# Transverse mixing in a saturating cross-flow dose

The plug-flow formula for reactant utilisation assumes that the gas touching the wall has the same composition as the gas in the middle of the channel. This page drops that assumption and derives the first correction. The example is a model of dimethylaluminium chloride (DMAC) flowing over ZrF₄, treated as one-site kinetics.

## Model and conventions

Gas moves at uniform speed $u$ through a flat channel of height $H$ and length $L$. One wall carries $N$ reactive sites per area; the other is inert. Each site reacts once, irreversibly, and consumes one molecule. The reactant is dilute, so its consumption leaves $u$ unchanged. Reaction products have no effect on the kinetics, and longitudinal diffusion is omitted.

Let $s$ be the fraction of unmodified sites, $\theta=1-s$ the coverage, $\bar n$ the reactant density averaged over the height, and $n_w$ the density at the wall. The flux into the wall is

$$J=K n_w s,\qquad K=\tfrac14\beta\bar v,\qquad \bar v=\sqrt{8k_BT_g/(\pi m)},$$

where $\beta$ is the reaction probability on an unmodified site, $T_g$ the gas temperature and $m$ the molecular mass. The inlet density is $n_0$ during a pulse of length $t_p$ and zero otherwise. With time counted from the arrival of the gas at each position $z$, define

$$\xi=\frac{Kz}{uH},\quad \tau=\frac{Kn_0}{N}\left(t-\frac zu\right),\quad X=\frac{KL}{uH},\quad T=\frac{Kn_0t_p}{N}.$$

$X$ is the reactor loading and $T$ the inlet exposure. With $c=\bar n/n_0$ and $w=n_w/n_0$, the balances for gas and sites are

$$\frac{\partial c}{\partial\xi}=-ws,\qquad \frac{\partial s}{\partial\tau}=-ws,$$

with $c=1$ at $\xi=0$ and $s=1$ at $\tau=0$.

## Where the assumption enters

The two balances contain three unknowns. Perfect transverse mixing closes them by setting $w=c$. The solution is then

$$c=\frac{e^\tau}{e^\tau+e^\xi-1},\qquad s=\frac{e^\xi}{e^\tau+e^\xi-1}.$$

The fraction of supplied reactant consumed is one minus the mean of $c$ at the outlet over the pulse:

$$U_0=\frac{X+T-\ln(e^X+e^T-1)}{T}.$$

Solving the outlet coverage for the exposure gives

$$T_0=\ln\left[1+\frac{\theta}{1-\theta}e^X\right].$$

From here on, $\theta$ without further label is the outlet coverage.

## A better closure

Let $y$ be the distance from the reactive wall and $D$ the diffusivity. Inside the channel,

$$\left(\frac{\partial}{\partial t}+u\frac{\partial}{\partial z}\right)n=D\frac{\partial^2n}{\partial y^2}.$$

Averaged over the height, the left side equals $-J/H$. If $n$ varies little across the channel, the left side can be replaced by this average to leading order. Then $\partial^2n/\partial y^2=-J/(HD)$. With zero flux at $y=H$,

$$n=n_w+\frac JD\left(y-\frac{y^2}{2H}\right),\qquad \bar n-n_w=\frac{JH}{3D}.$$

This profile is taken to hold from the inlet onwards. Inserting $J=Kn_ws$ gives

$$c=w(1+\delta s),\qquad \delta=\frac{KH}{3D}.$$

Perfect mixing is the limit $\delta\to0$. Because the profile is a leading-order one, the results below are kept to first order in $\delta$.

## Solving with the new closure

Take $G=\ln s+\delta s$. The site balance gives $\partial G/\partial\tau=-c$. Differentiating with respect to $\xi$ and using $\partial c/\partial\xi=\partial s/\partial\tau$ gives

$$\frac{\partial}{\partial\tau}\left(\frac{\partial G}{\partial\xi}+s\right)=0.$$

At $\tau=0$ the bracket equals 1, so it equals 1 at all later times. Hence

$$\frac{1+\delta s}{s(1-s)}\frac{\partial s}{\partial\xi}=1.$$

Let $a$ be the unmodified fraction at the inlet after the pulse, and $b=1-\theta$ that at the outlet. Integrating in time at the inlet, and then along the channel, gives

$$\ln a+\delta a=\delta-T,$$

$$\ln\frac{b}{1-b}-\delta\ln(1-b)=X+\ln\frac{a}{1-a}-\delta\ln(1-a).$$

The consumed amount follows from the coverage along the wall:

$$UT=\int_0^X(1-s)\,d\xi=\int_a^b\left(\frac1s+\delta\right)ds=T+\ln(1-\theta)-\delta\theta.$$

## First correction

**Fixed outlet coverage.** Write $\theta_{in}=1-e^{-T_0}$ for the inlet coverage under perfect mixing. At fixed $b$, the second relation changes $\ln a$ by $\delta\,\theta_{in}\ln(\theta_{in}/\theta)$ to first order. The first relation then gives

$$T=T_0+\delta T_1,\qquad T_1=\theta_{in}\left[1-\ln\frac{\theta_{in}}{\theta}\right].$$

Since $\theta_{in}<1$, $T_1$ is positive for every target $\theta>1/e$: more exposure is needed. Expanding $U$ at the same target gives

$$U=U_0+\frac{\delta}{T_0}\left[(1-U_0)T_1-\theta\right].$$

**Fixed exposure.** Now let $\theta_0$ be the outlet coverage under perfect mixing at the given $T$, so that $T_0=T$ and $\theta_{in}=1-e^{-T}$. At fixed $X$, $\partial T_0/\partial\theta=\theta_{in}/[\theta(1-\theta)]$. Keeping $T$ unchanged therefore requires

$$\theta=\theta_0-\delta\,\theta_0(1-\theta_0)\left[1-\ln\frac{\theta_{in}}{\theta_0}\right],$$

and the expression for $UT$ becomes

$$U=U_0-\delta\,\frac{\theta_0}{T}\ln\frac{\theta_{in}}{\theta_0}.$$

For $X>0$ the inlet coverage exceeds the outlet coverage, so the logarithm is positive and utilisation falls.

## Size in the DMAC/ZrF₄ model

The gas is at 523 K and DMAC is taken as single molecules of mass 92.5 amu. The channel is 10 mm high and 300 mm long, the gas speed is 5 m/s, and the DMAC partial pressure is 5 Pa. The assumed parameters are a diffusivity of 0.005 m²/s, a reaction probability of 0.002 and a site density of 5 × 10¹⁸ m⁻². The results belong to this model, not to measured ZrF₄.

These inputs give $K$ = 0.173 m/s, $X$ = 1.04 and $\delta$ = 0.115. For a target outlet coverage of 0.95:

| Quantity | Perfect mixing | With first correction |
|---|---:|---:|
| Exposure $T$ for the target | 4.00 | 4.11 |
| Pulse length for the target (ms) | 167 | 172 |
| Utilisation at the target (%) | 25.1 | 24.4 |
| Unmodified outlet sites at the uncorrected exposure (%) | 5 | 5.53 |
| Utilisation at the uncorrected exposure (%) | 25.1 | 25.0 |

Reaching the target takes 2.7 % more reactant. If the pulse is not lengthened, the unmodified fraction at the outlet grows by 11 % of its own value. In this model the relative change is therefore larger in the unmodified fraction than in the required dose.

Target outlet coverage $\theta$ is varied in the plot, which shows both relative increases to first order in $\delta$, with $X$ = 1.04 and $\delta$ = 0.115 held fixed. The increase in the unmodified fraction climbs steadily with the target, while that in the required exposure changes little and falls at high coverage. The curves cross, so at low targets the required exposure has the larger relative change.

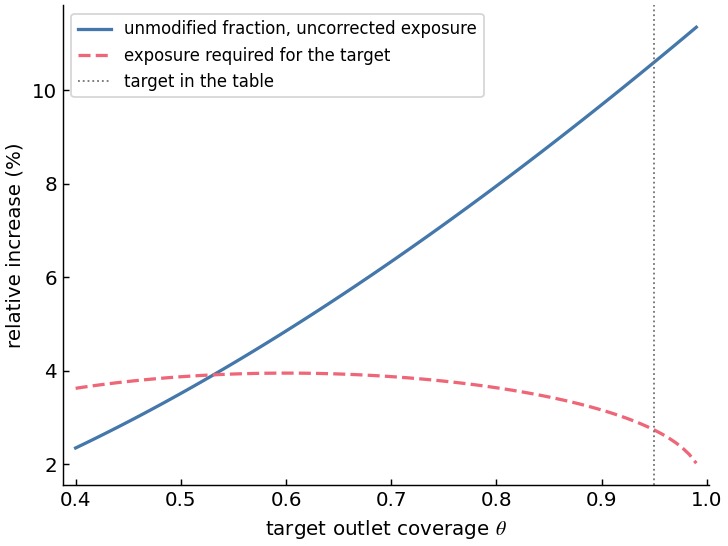

The omitted longitudinal diffusion can be compared with this correction. On a fresh surface with perfect mixing, $n\propto e^{-\xi}$, so $D\,\partial^2n/\partial z^2$ divided by $u\,\partial n/\partial z$ has magnitude $DK/(u^2H)$. Divided by $\delta$, this is $3[D/(uH)]^2$, or 0.030 here.

## What sets the correction

Dividing the two parameters removes the reaction probability:

$$\frac{\delta}{X}=\frac{uH^2}{3DL}.$$

At fixed loading, speed, length and diffusivity, halving the channel height reduces $\delta$ by a factor of four. At fixed $K$ and $D$, it halves $\delta$, while $X$ doubles if $u$ and $L$ are also fixed. A narrower channel then mixes better across its height but carries a larger loading, so $T_0$ rises for the same outlet coverage.